\section*{Separating neutron and alpha upset rates from tests at two altitudes}

\subsection*{Question and premises}

I have one type of flip-chip SRAM whose solder bumps emit alpha particles. Neutrons from cosmic rays upset the same cells. I want the alpha rate $A$ and the neutron rate separately, from upset counts taken at a low site (index 1) and a high site (index 2). I also want to know how to divide a fixed total of device-hours between the sites so that $A$ comes out with the least variance.

My premises and conventions are these.

\begin{enumerate}
\item Rates are events per device-hour. One particle strike that flips several bits counts as one event, each event is logged once, and the stored data are then restored.
\item All devices are alike and run at the same voltage, temperature and data pattern. The alpha rate $A>0$ is the same at both sites and constant in time.
\item The neutron rate at site $i$ is $g_iN$. Here $g_i$ is the neutron flux relative to a reference location, $N>0$ is the neutron upset rate at that location, and the energy spectrum has the same shape at both sites. The factors $g_i$ are known and constant, with $g_2>g_1>0$.
\item Events are independent of each other, and there are no upset sources besides these two.
\item Site $i$ collects $T_i>0$ device-hours, and $T_1+T_2=T$ is fixed. I treat $T_i$ as continuous and round to whole devices at the end.
\end{enumerate}

With $R_i$ for the total event rate at site $i$, premises 2 to 4 give
\begin{equation}
R_1=A+g_1N,\qquad R_2=A+g_2N .
\label{rates}
\end{equation}
I write $\Delta=g_2-g_1>0$.

\subsection*{Solving for the two rates}

Subtracting the first rate from the second removes $A$:
\begin{equation}
R_2-R_1=\Delta N\quad\Longrightarrow\quad N=\frac{R_2-R_1}{g_2-g_1}.
\label{N}
\end{equation}
To remove $N$ instead, I multiply the first rate by $g_2$, the second by $g_1$, and subtract. The neutron terms $g_1g_2N$ cancel:
\begin{equation}
g_2R_1-g_1R_2=\Delta A\quad\Longrightarrow\quad A=\frac{g_2R_1-g_1R_2}{g_2-g_1}.
\label{A}
\end{equation}
The division is allowed because $\Delta\neq0$. So $A$ is the straight line through the two points $(g_i,R_i)$, extrapolated to zero neutron flux, and $N$ is its slope.

The quantity $A$ holds the alpha events from all sources in the package. If I split it into a bump part and a remainder, both rates contain the same sum of the two, so these two measurements cannot tell them apart. I can assign all of $A$ to the bumps if I add the premise that the other alpha sources are absent.

\subsection*{Variance of the estimates}

Let $K_i$ be the number of events counted at site $i$. Independent events at a constant rate give a Poisson count with mean $\mu_i=R_iT_i$. For a Poisson count,
\begin{equation}
\mathrm{E}[K(K-1)]=\sum_{k\ge2}\frac{\mu^k e^{-\mu}}{(k-2)!}=\mu^2,
\end{equation}
so $\mathrm{Var}\,K=\mu^2+\mu-\mu^2=\mu$. The measured rate $\hat R_i=K_i/T_i$ therefore has
\begin{equation}
\mathrm{E}[\hat R_i]=R_i,\qquad \mathrm{Var}\,\hat R_i=\frac{R_iT_i}{T_i^2}=\frac{R_i}{T_i}.
\end{equation}

I put $\hat R_i$ for $R_i$ in the two solutions and call the results $\hat A$ and $\hat N$. They are linear in the measured rates, so they are unbiased. I keep a negative value if one occurs, since cutting it off at zero would shift the mean. The counts at the two sites are independent, so the variances add with squared coefficients:
\begin{equation}
\mathrm{Var}\,\hat A=\frac{1}{\Delta^2}\left(\frac{g_2^2R_1}{T_1}+\frac{g_1^2R_2}{T_2}\right),\qquad
\mathrm{Var}\,\hat N=\frac{1}{\Delta^2}\left(\frac{R_1}{T_1}+\frac{R_2}{T_2}\right).
\label{var}
\end{equation}
The low-site term in $\mathrm{Var}\,\hat A$ carries the larger factor $g_2^2$, because the low site is nearer to the zero-flux point I extrapolate to.

\subsection*{Could another estimator do better?}

Before I optimise the times, I check that the variance belongs to the experiment and not to a poor choice of estimator. The log-likelihood of the two counts is
\begin{equation}
\ln L=\sum_{i=1}^{2}\left[K_i\ln(R_iT_i)-R_iT_i-\ln K_i!\right].
\end{equation}
Since $\partial R_i/\partial A=1$ and $\partial R_i/\partial N=g_i$, its derivatives are
\begin{equation}
\frac{\partial\ln L}{\partial A}=\sum_i\left(\frac{K_i}{R_i}-T_i\right),\qquad
\frac{\partial\ln L}{\partial N}=\sum_i g_i\left(\frac{K_i}{R_i}-T_i\right).
\end{equation}
Each bracket has mean zero and variance $R_iT_i/R_i^2=T_i/R_i$. The covariance matrix of the two derivatives, which is the Fisher information, is
\begin{equation}
J=\sum_i\frac{T_i}{R_i}\begin{pmatrix}1&g_i\\ g_i&g_i^2\end{pmatrix},\qquad
\det J=\frac{T_1T_2}{R_1R_2}\,\Delta^2 .
\end{equation}
In the determinant the terms in $T_1^2$ and $T_2^2$ cancel, and the cross terms leave $g_1^2+g_2^2-2g_1g_2=\Delta^2$. The Cramér--Rao theorem bounds the variance of any unbiased estimator of $A$ from below by
\begin{equation}
(J^{-1})_{AA}=\frac{J_{NN}}{\det J}
=\frac{R_1R_2}{T_1T_2\Delta^2}\left(\frac{g_1^2T_1}{R_1}+\frac{g_2^2T_2}{R_2}\right)
=\frac{1}{\Delta^2}\left(\frac{g_1^2R_2}{T_2}+\frac{g_2^2R_1}{T_1}\right).
\end{equation}
This equals $\mathrm{Var}\,\hat A$. No unbiased estimator built on the same two counts has a smaller variance, and what remains to choose is the division of time.

\subsection*{The best division of device-hours}

Let $\varphi=T_1/T$ be the fraction of time at the low site, with $0<\varphi<1$, and set
\begin{equation}
a=g_2\sqrt{R_1},\qquad b=g_1\sqrt{R_2}.
\end{equation}
Then
\begin{equation}
\mathrm{Var}\,\hat A=\frac{1}{T\Delta^2}\left(\frac{a^2}{\varphi}+\frac{b^2}{1-\varphi}\right).
\end{equation}
I complete the square rather than differentiate, since that settles the global minimum at once. Using $1/\varphi-1=(1-\varphi)/\varphi$ and $1/(1-\varphi)-1=\varphi/(1-\varphi)$,
\begin{align}
\frac{a^2}{\varphi}+\frac{b^2}{1-\varphi}-(a+b)^2
&=a^2\frac{1-\varphi}{\varphi}+b^2\frac{\varphi}{1-\varphi}-2ab\nonumber\\
&=\frac{\left[a(1-\varphi)-b\varphi\right]^2}{\varphi(1-\varphi)}\;\ge\;0 .
\label{square}
\end{align}
Equality holds if and only if $a(1-\varphi)=b\varphi$, which means $\varphi/(1-\varphi)=a/b$. Since $\varphi/(1-\varphi)=T_1/T_2$, the variance of $\hat A$ is least at
\begin{equation}
\boxed{\;\frac{T_1}{T_2}=\frac{g_2}{g_1}\sqrt{\frac{R_1}{R_2}}\;}
\label{opt}
\end{equation}
and its least value is
\begin{equation}
V_{\min}=\frac{\left(g_2\sqrt{R_1}+g_1\sqrt{R_2}\right)^2}{T\,(g_2-g_1)^2}.
\label{vmin}
\end{equation}

If $N$ is the target instead, the same square applies with $a=\sqrt{R_1}$ and $b=\sqrt{R_2}$. The best division is then $T_1/T_2=\sqrt{R_1/R_2}$, which is below 1 because $R_1<R_2$. The neutron rate calls for more time at the high site.

\subsection*{What a large bump-alpha part does}

With $\rho=A/N$,
\begin{equation}
\frac{R_1}{R_2}=\frac{\rho+g_1}{\rho+g_2}=1-\frac{\Delta}{\rho+g_2},
\end{equation}
which rises with $\rho$, from $g_1/g_2$ as $\rho\to0$ towards 1 as $\rho\to\infty$. The best ratio for $A$ thus lies in the interval
\begin{equation}
\sqrt{\frac{g_2}{g_1}}<\frac{T_1}{T_2}<\frac{g_2}{g_1}.
\label{bounds}
\end{equation}
Both ends exceed 1, so the alpha rate calls for more time at the low site, and a larger bump part moves still more time there.

The height of the second site matters as well. With $g_1$, $A$ and $N$ fixed, I use $g_2/\Delta=1+g_1/\Delta$ and $R_2=R_1+\Delta N$ to write
\begin{equation}
\sqrt{T\,V_{\min}}=\left(1+\frac{g_1}{\Delta}\right)\sqrt{R_1}+g_1\sqrt{\frac{R_1}{\Delta^2}+\frac{N}{\Delta}} .
\end{equation}
Each term falls as $\Delta$ grows, so a site with higher flux lowers $V_{\min}$. The limit for $\Delta\to\infty$ is $V_{\min}\to R_1/T$, the counting variance of the low-site rate with all the time spent there.

\subsection*{Planning without knowing the rates}

The best ratio contains $R_1/R_2$, which I do not know before the test. I therefore need the cost of a wrong ratio. Let $\varphi_*=a/(a+b)$ be the best fraction. Then $a(1-\varphi)-b\varphi=(a+b)(\varphi_*-\varphi)$, and dividing the completed square by $(a+b)^2$ gives
\begin{equation}
\frac{\mathrm{Var}\,\hat A}{V_{\min}}=1+\frac{(\varphi-\varphi_*)^2}{\varphi(1-\varphi)} .
\label{penalty}
\end{equation}
Now let the ratio I use be $r$ times the best one, so that $\varphi/(1-\varphi)=ra/b$. Dividing numerator and denominator of the completed square by $(1-\varphi)^2$ turns it into
\begin{equation}
\frac{(a-ra)^2}{ra/b}=ab\,\frac{(r-1)^2}{r},
\end{equation}
and since $4ab\le(a+b)^2$,
\begin{equation}
\frac{\mathrm{Var}\,\hat A}{V_{\min}}=1+\frac{ab}{(a+b)^2}\,\frac{(r-1)^2}{r}\;\le\;1+\frac{(r-1)^2}{4r}.
\end{equation}
A ratio wrong by a factor of 2 in either direction raises the variance by at most $1/8$.

This suggests a choice that needs the flux factors and no rates: the geometric mean of the two ends of the interval for the best ratio,
\begin{equation}
\frac{T_1}{T_2}=\left(\frac{g_2}{g_1}\right)^{3/4}.
\label{blind}
\end{equation}
Its $r$ lies between $(g_2/g_1)^{-1/4}$ and $(g_2/g_1)^{1/4}$. The function $(r-1)^2/r=r+1/r-2$ takes the same value at $r$ and $1/r$ and grows away from $r=1$, so
\begin{equation}
\frac{\mathrm{Var}\,\hat A}{V_{\min}}<1+\frac14\left[\left(\frac{g_2}{g_1}\right)^{1/4}+\left(\frac{g_2}{g_1}\right)^{-1/4}-2\right]
\label{blindbound}
\end{equation}
for every positive $A$ and $N$.

\subsection*{An error that time does not remove}

Suppose premise 2 fails and the alpha rate is $A$ at the low site but $A+\delta$ at the high site. Then $R_2$ grows by $\delta$, and the two solutions give
\begin{equation}
\mathrm{E}[\hat A]-A=-\frac{g_1\delta}{\Delta},\qquad \mathrm{E}[\hat N]-N=\frac{\delta}{\Delta}.
\end{equation}
Neither shift contains $T_1$ or $T_2$. More device-hours do not reduce them, and the division of time does not change them. With $g_1$ and $\delta$ fixed, a larger flux difference does reduce their size.

\subsection*{Numerical illustration: flip-chip SRAM at two altitudes}

I take a model SRAM with assumed relative fluxes $g_1=1$ at the low site and $g_2=5$ at the high site. For planning I assume $A=30$ and $N=20$ events per million device-hours. This gives $R_1=50$ and $R_2=130$ in the same unit, so alpha particles cause 60 percent of the low-site events. I have 2000 devices, each running for 5000 h, which makes $T=10$ million device-hours.

The best ratio for $A$ is
\begin{equation}
\frac{T_1}{T_2}=\frac{5}{1}\sqrt{\frac{50}{130}}=3.10.
\end{equation}
All devices run equally long, so I divide the devices in this ratio. To the nearest whole device, 1512 go to the low site and 488 to the high site. The rounding raises the variance by less than one part in a million. The times are $T_1=7.56$ and $T_2=2.44$ million device-hours, with expected counts of 378 and 317. The planned standard deviation of $\hat A$ is 3.70 events per million device-hours.

For the same total time, four divisions compare as follows.

\begin{center}
\begin{tabular}{lcc}
Division & $T_1/T_2$ & $\mathrm{Var}\,\hat A/V_{\min}$\\ \hline
best for $A$ & 3.10 & 1\\
from flux factors alone & 3.34 & 1.001\\
equal times & 1 & 1.26\\
best for $N$ & 0.620 & 1.59
\end{tabular}
\end{center}

For the second row, the bound that holds for all positive rates is 1.041. Because the variance at a fixed division is proportional to $1/T$, the last column is also the factor by which the total time must grow to match the best division.

The plot below shows the variances of $\hat A$ and $\hat N$, each divided by its own least value, against $T_1/T_2$ at fixed total time, with $g_1=1$, $g_2=5$, $A=30$ and $N=20$ events per million device-hours. The curve for $\hat A$ has its minimum at 3.10 and the curve for $\hat N$ at 0.620, on opposite sides of equal times. The division from flux factors alone lies close to the minimum for $\hat A$, where the curve is flat, but it raises the variance of $\hat N$ well above its least value.

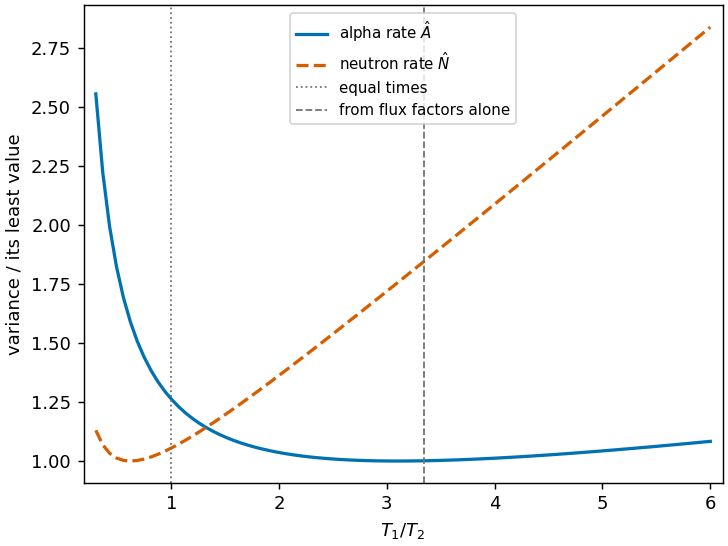

Now let the test return the made-up counts $K_1=371$ and $K_2=325$. The measured rates are $\hat R_1=49.1$ and $\hat R_2=133$ events per million device-hours, and the two solutions give
\begin{equation}
\hat A=28.0,\qquad \hat N=21.0
\end{equation}
in that unit. For the standard errors I replace $R_i/T_i$ in the variances by its unbiased estimate $K_i/T_i^2$, which gives 3.68 for $\hat A$ and 1.95 for $\hat N$. In this model test the estimated alpha part is 57.1 percent of the event rate at the low site and 21.1 percent at the high site.